# Minimum conduction and charge-switching loss of a 650 V unipolar switch

## Problem

A model switch of the 4H-SiC type has a uniformly doped n-type drift region beneath a one-sided abrupt junction. In the off state it blocks the voltage $V$, and the peak field then equals the critical field $E_c$. The region is of the non-punch-through kind: its thickness $W$ equals the depletion width at $V$.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Blocked voltage | $V$ | 650 V | given |
| Switching frequency | $f$ | 100 kHz | given |
| Rms load current over the full cycle | $I$ | 20 A | given |
| Critical field | $E_c$ | 2.5 × 10⁶ V/cm | assumed |
| Electron mobility | $\mu$ | 800 cm²/(V s) | assumed |
| Relative permittivity | $\varepsilon_r$ | 10 | assumed |
| Elementary charge | $e$ | 1.602 × 10⁻¹⁹ C | constant |
| Vacuum permittivity | $\varepsilon_0$ | 8.854 × 10⁻¹⁴ F/cm | constant |

Premises:

- All donors are ionised, $\mu$ and $E_c$ are constants, and current flows uniformly through the area $A$.
- The drift region provides all of the on-resistance. Its depletion width in the on state is set to zero.
- At turn-off, a constant source of voltage $V$ charges the depletion layer through a resistive path. At turn-on, the layer discharges completely through the switch. The heat of both steps is charged to the device.
- The loss $P$ consists of this heat and the conduction loss of the load current.

Find:

(a) the thickness, the doping and the on-resistance for unit area;  
(b) the charge and the energy cost per cycle for unit area;  
(c) the area that minimises $P$, and the minimum loss;  
(d) the loss if the area is twice the optimum;  
(e) the material merit that governs the minimum loss. Apply it to a second model material B with an assumed critical field of 2.5 × 10⁵ V/cm and an assumed mobility of 1250 cm²/(V s), at the same $I$, $V$ and $f$.

## Solution

### (a) Drift region

Let $x$ be the distance from the junction, $N$ the donor density and $\varepsilon=\varepsilon_r\varepsilon_0$. Poisson's equation gives the field magnitude

$$E(x)=E_c-\frac{eN}{\varepsilon}x .$$

It vanishes at $x=W$, so $eNW=\varepsilon E_c$. The blocked voltage is the area under this triangle:

$$V=\int_0^W E\,dx=\frac{E_cW}{2}.$$

Hence

$$W=\frac{2V}{E_c},\qquad N=\frac{\varepsilon E_c}{eW}=\frac{\varepsilon E_c^2}{2eV}.$$

In the on state the conductivity is $e\mu N$. The resistance multiplied by the area is therefore

$$R_A=\frac{W}{e\mu N}=\frac{2V}{E_c}\,\frac{2V}{\mu\varepsilon E_c^2}=\frac{4V^2}{\varepsilon\mu E_c^3}.$$

With the data:

- $W$ = 2 (650 V) / (2.5 × 10⁶ V/cm) = **5.20 µm**
- $N$ = **2.66 × 10¹⁶ cm⁻³**
- $R_A$ = **1.53 × 10⁻⁴ Ω cm²**

### (b) Charge and energy per cycle

The depletion charge for unit area at the voltage $V$ is

$$Q=eNW=\varepsilon E_c .$$

This gives $Q$ = **2.21 × 10⁻⁶ C/cm²**.

While the layer charges, let its width be $w$. Its charge for unit area is $q=eNw$, and its voltage is

$$v=\frac{eNw^2}{2\varepsilon}=V\left(\frac{q}{Q}\right)^2 .$$

The energy stored at the end of charging is

$$U=\int_0^Q v\,dq=\frac{QV}{3}.$$

The source stays at $V$, so the heat in the charging path is

$$\int_0^Q (V-v)\,dq=\frac{2QV}{3}.$$

At turn-on the stored energy $U$ also becomes heat. The cost of one cycle for unit area is the sum

$$\frac{QV}{3}+\frac{2QV}{3}=QV=\varepsilon E_cV .$$

Its value is (2.21 × 10⁻⁶ C/cm²)(650 V) = **0.00144 J/cm²**.

### (c) Optimum area and minimum loss

The conduction loss is $I^2R_A/A$, and the switching loss is $QVfA$. Together,

$$P(A)=\frac{I^2R_A}{A}+QVfA .$$

Completing the square gives

$$P(A)=\left(\sqrt{\frac{I^2R_A}{A}}-\sqrt{QVfA}\right)^2+2I\sqrt{R_AQVf}.$$

The second term does not depend on $A$. The minimum over all positive areas therefore occurs where the bracket vanishes, which means that the two losses are equal:

$$A_{\rm opt}=I\sqrt{\frac{R_A}{QVf}}=\frac{2I}{\varepsilon E_c^2}\sqrt{\frac{V}{\mu f}} .$$

For the minimum loss, insert $R_A$ and $Q$:

$$R_AQVf=\frac{4V^2}{\varepsilon\mu E_c^3}\,\varepsilon E_c\,Vf=\frac{4V^3f}{\mu E_c^2},$$

so that

$$\boxed{P_{\min}=\frac{4IV}{E_c}\sqrt{\frac{Vf}{\mu}}}$$

The quantity $Vf/\mu$ has the unit V²/cm², so its root is a field. The ratio of this field to $E_c$ is a pure number, and $IV$ is a power. With the data:

- $\sqrt{Vf/\mu}$ = 285 V/cm
- $A_{\rm opt}$ = **2.06 mm²**
- $P_{\min}$ = 4 (20 A)(650 V)(285 V/cm) / (2.5 × 10⁶ V/cm) = **5.93 W**

Conduction and switching each contribute 2.96 W. The on-resistance of the optimised switch is $R_A/A_{\rm opt}$ = 0.00741 Ω.

The minimisation of $P(A)$ is plotted as the total loss and its two parts against the area, at $V$ = 650 V, $f$ = 100 kHz and $I$ = 20 A, with the material parameters of the table. The falling conduction loss and the rising switching loss cross at $A_{\rm opt}$, directly below the minimum of the total. The total rises more steeply towards smaller areas than towards larger ones.

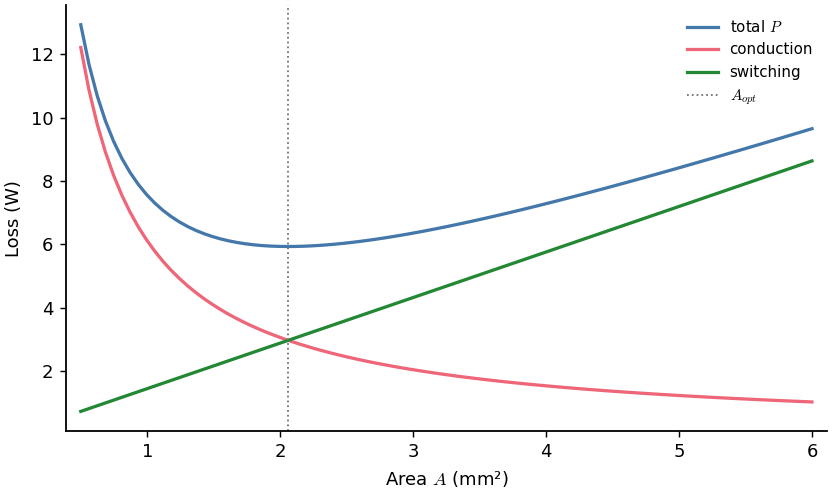

### (d) Twice the optimum area

Write $A=sA_{\rm opt}$. Each loss equals $P_{\min}/2$ at $s=1$. Conduction scales as $1/s$ and switching as $s$, so

$$\frac{P}{P_{\min}}=\frac12\left(s+\frac1s\right).$$

For $s=2$ the ratio is $5/4$, and the loss is **7.41 W**. The conduction loss has halved, while the switching loss has doubled.

### (e) Material merit

At fixed $I$, $V$ and $f$,

$$P_{\min}\propto\frac{1}{E_c\sqrt{\mu}} .$$

The merit is therefore $M=E_c\sqrt{\mu}$, and a larger $M$ means a lower minimum loss. The permittivity cancels, because $R_A\propto1/\varepsilon$ and $Q\propto\varepsilon$. It still enters the optimum area.

When each model material is used at its own optimum area,

$$\frac{P_{\min,B}}{P_{\min}}=\frac{E_c}{E_{c,B}}\sqrt{\frac{\mu}{\mu_B}} .$$

This ratio is **8**, so a switch made of material B has a minimum loss of **47.4 W**. Its higher mobility enters through a square root and does not compensate for its lower critical field.

The numerical losses and areas are results of the model with its assumed parameters.